# Working notes: how the edge correction of an underfill cube responds to a change

## The question

I have a model underfill cube, 2 mm on a side, with all six faces exposed to moisture. I weigh it, take the early slope of the uptake against $\sqrt t$, and convert the slope to a diffusivity as if the cube were a wide sheet. The result is an apparent diffusivity $D_{\rm app}$, larger than the true $D$ because moisture also enters through the edges.

Now I change one thing at a time:

- **A.** The thickness is cut to 1 mm; the other two edges stay.
- **B.** One lateral edge is lengthened to 4 mm.
- **C.** The whole cube is shrunk to an edge of 1 mm.
- **D.** One lateral face is sealed.
- **E.** The temperature is raised from 300 K to 330 K.
- **F.** The slope is taken from a single weighing at 10000 s instead of from the limit $t\to0$.

Which way does $D_{\rm app}$ move in each case, and by how much?

## Premises and conventions

The coupon has thickness $L$, length $a$ and width $b$. It starts dry. At $t=0$ every exposed face is brought to a surface concentration $C_s$, which then stays constant. Diffusion is Fickian with a constant, isotropic $D$; the dimensions don't change, and a sealed face passes no flux. I write $m(t)=M(t)/M_\infty$ for the mass gain divided by the gain at saturation.

For numbers I use an assumed $D$ of 10⁻¹² m²/s at 300 K. The results are those of this model.

## The result I need

**One face.** Near a single face the concentration is $C_s\,\mathrm{erfc}\!\left(x/2\sqrt{Dt}\right)$. The flux through the face is $C_s\sqrt{D/\pi t}$, and its time integral gives an uptake per area of $2C_s\sqrt{Dt/\pi}$.

**One pair of faces.** A sheet of thickness $\ell$, wet from both sides, holds $C_s\ell$ per area at saturation. As $t\to0$ the two faces act independently, so the sheet's fractional uptake is

$$g_\ell(t)\simeq\frac{4}{\ell}\sqrt{\frac{Dt}{\pi}} .$$

**Three pairs of faces.** The dryness $u=1-C/C_s$ starts at 1 and vanishes on the exposed faces. A product of three sheet solutions, one for each direction, satisfies the diffusion equation and all these conditions. The volume average of the product is the product of the averages:

$$1-m=(1-g_L)(1-g_a)(1-g_b).$$

To first order in $\sqrt t$ the three uptakes add, and the initial slope is

$$S=\left.\frac{dm}{d\sqrt t}\right|_{0}=4\sqrt{\frac{D}{\pi}}\left(\frac1L+\frac1a+\frac1b\right).$$

**Conversion.** The sheet formula would read this slope as $S=(4/L)\sqrt{D_{\rm app}/\pi}$. Hence

$$D_{\rm app}=\frac{\pi L^2S^2}{16}=D\left(1+\frac La+\frac Lb\right)^2 .$$

For the cube all three terms are equal, and $D_{\rm app}/D$ is 9. With my assumed $D$, the sheet formula reports 9.00 × 10⁻¹² m²/s.

A second form helps me to reason. The exposed area $A$ and the volume $V$ of the block satisfy $A/V=2(1/L+1/a+1/b)$, so

$$S=2\sqrt{\frac D\pi}\,\frac AV,\qquad D_{\rm app}=D\left(\frac{LA}{2V}\right)^2 .$$

The slope depends on $A/V$, while $D_{\rm app}$ carries an additional factor $L^2$ from the conversion. I have to keep these two apart.

## Prediction by reasoning

**A, thinner coupon.** My first impulse is "thinner, so faster, so a larger $D_{\rm app}$". The first two steps hold: $A/V$ rises and so does $S$. The third fails, because the conversion multiplies $S^2$ by the reduced $L^2$. In the ratio form, $L/a$ and $L/b$ both shrink, so the edges matter less and $D_{\rm app}$ must fall towards $D$.

For the size I use the local exponent

$$p_L=\frac{\partial\ln D_{\rm app}}{\partial\ln L}=\frac{2(L/a+L/b)}{1+L/a+L/b}.$$

It is $4/3$ for the cube and decreases to 1 when $L$ is halved. The ratio of new to old $D_{\rm app}$ therefore lies between $2^{-4/3}$ and $2^{-1}$, that is, between 0.397 and 0.500.

**B, longer coupon.** The two end faces now serve a longer body, so $L/a$ shrinks and $D_{\rm app}$ falls. Here $L$ is unchanged, so the slope falls too. The local exponent is

$$p_a=\frac{\partial\ln D_{\rm app}}{\partial\ln a}=-\frac{2L/a}{1+L/a+L/b},$$

which goes from $-2/3$ to $-2/5$ as $a$ doubles. The ratio must lie between 0.630 and 0.758. Lengthening one edge by a factor of two does less than halving the thickness, because it weakens one edge term instead of two.

**C, smaller cube.** The shape is the same, so $L/a$ and $L/b$ are the same. I predict no change in $D_{\rm app}$. The slope, which goes as the inverse edge length, doubles.

**D, one lateral face sealed.** The volume and $L$ stay, and one of six equal faces is lost. The slope falls by one sixth, and $D_{\rm app}$ falls as the square of the slope.

A mirror gives the same answer and a little more. No flux crosses a sealed face, so I can reflect the cube in it. The cube and its image form a block of length $2a$ with all faces exposed. By symmetry, each half has the fractional uptake of the whole. Case D must therefore agree with case B at every time, not merely in the initial slope.

**E, warmer coupon.** The geometry factor contains no temperature. $D_{\rm app}$ rises by the same factor as $D$, and the slope by the square root of that factor. If the saturation mass changes as well, it cancels in $m$, provided that each run is divided by its own $M_\infty$.

**F, later reading.** Near an edge of the cube, two faces wet the same material. Adding the three sheet uptakes counts that material twice. The true $m$ is smaller than the sum, so the reading must fall below the initial-slope value. For the cube, with $g$ the sheet uptake at the reading time,

$$m=1-(1-g)^3=3g-3g^2+g^3 .$$

The leading relative loss in $m$ is $g$. Since $D_{\rm app}$ depends on $m^2$, its leading relative loss is $2g$.

## Calculation

### Cases A to E

I put the changed values into the formulas for $S$ and $D_{\rm app}$. For the sealed face, the mirror replaces $L/a$ by $L/2a$:

$$D_{\rm app}^{\rm sealed}=D\left(1+\frac{L}{2a}+\frac Lb\right)^2 .$$

For the temperature I take an Arrhenius law with an assumed activation energy $E_a$ of 0.4 eV:

$$\frac{D(T_2)}{D(T_1)}=\exp\!\left[\frac{E_a}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

In the table, $D$ is the true diffusivity at the temperature of the run. The last two columns compare each case with the original cube at 300 K.

| Case | $D_{\rm app}/D$ | Slope, new/old | $D_{\rm app}$, new/old |
|---|---:|---:|---:|
| Original cube | 9 | 1 | 1 |
| A, thinner | 4 | 1.33 | 0.444 |
| B, longer | 6.25 | 0.833 | 0.694 |
| C, smaller cube | 9 | 2 | 1 |
| D, one face sealed | 6.25 | 0.833 | 0.694 |
| E, warmer | 9 | 2.02 | 4.08 |

Both bracketed predictions hold. In case A the slope rises while $D_{\rm app}$ drops by 55.6 %. In case B the drop is 30.6 %, and case D repeats it, as the mirror demands.

The distinction between E and the others matters when I interpret a shift. In A, B and D the material has the same $D$ throughout; the coupon's geometry or its sealing moves $D_{\rm app}$. Dividing by the factor in the second column recovers the same $D$ each time. In E that division leaves a real change in $D$.

### Case F

A single weighing at time $t$, converted with the sheet formula, gives

$$D_{\rm read}=\frac{\pi L^2m^2}{16t}=D\left(\frac mg\right)^2=9D\left(1-g+\frac{g^2}{3}\right)^2 ,\qquad g=\frac4L\sqrt{\frac{Dt}{\pi}} .$$

Before using the short-time $g$ at a finite time, I compare it with the full sheet series,

$$g=1-\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}\exp\!\left[-(2n+1)^2\pi^2\frac{Dt}{L^2}\right].$$

At 10000 s the two agree to within one part in a million, for the original cube and for the smaller one. The overlap at the edges, not a failure of the sheet formula, is thus what shifts the reading.

For the original cube $g$ is 0.113. The leading estimate $9(1-2g)$ gives a $D_{\rm read}/D$ of 6.97; the full expression gives 7.15. The reading has fallen by 20.5 % from the initial-slope value. The estimate exaggerates the fall, as the expansion shows:

$$\left(1-g+\frac{g^2}{3}\right)^2=1-2g+\frac53g^2-\frac23g^3+\frac19g^4 .$$

The terms after $-2g$ have a positive sum for $0<g<1$.

### Case C again, with the later reading

Case F makes me return to the smaller cube. My prediction of no change was for the initial slope. If I weigh both cubes at the same 10000 s, the smaller one has the larger $g$, here 0.226, because $g\propto1/L$ at fixed time. Its edges overlap more, and $D_{\rm read}/D$ is 5.64 instead of 7.15.

So the size of the cube does enter at a fixed reading time. To remove its effect I must hold $Dt/L^2$ fixed. With $D$ unchanged and the edge halved, the weighing has to come at one quarter of the time, 2500 s. Then $g$ is the same for both cubes, and so is $D_{\rm read}$.

$D_{\rm read}/D$ is plotted against the weighing time, on a logarithmic axis, for cubes with edges of 2 mm and 1 mm, with $D$ held at 10⁻¹² m²/s. Both curves start close to the initial-slope value of 9 and fall as the weighing comes later. The curve of the smaller cube is that of the larger one shifted to one quarter of the time, so its reading at 2500 s equals that of the larger cube at 10000 s.

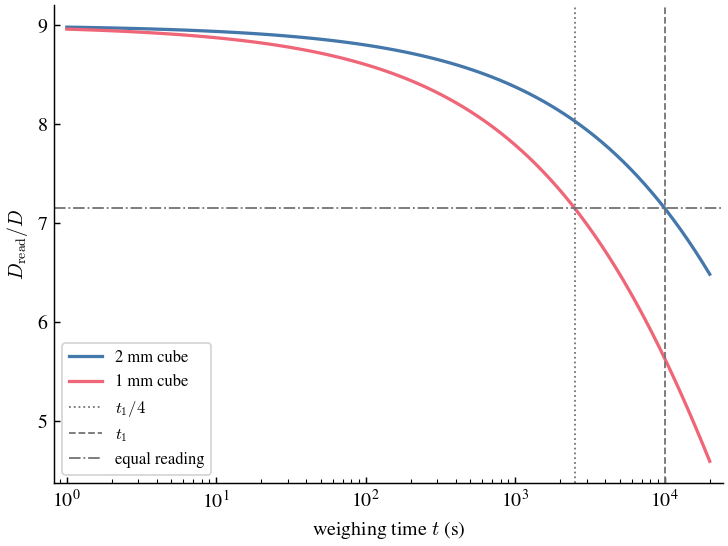

## Answer in my notebook

$D_{\rm app}$ falls in A, B, D and F, stays put in C, and rises in E. For the initial slope I ask two questions: did $L/a$, $L/b$ or the set of exposed faces change, and did $D$ itself change? For a reading at finite time I add a third: did $Dt/L^2$ change?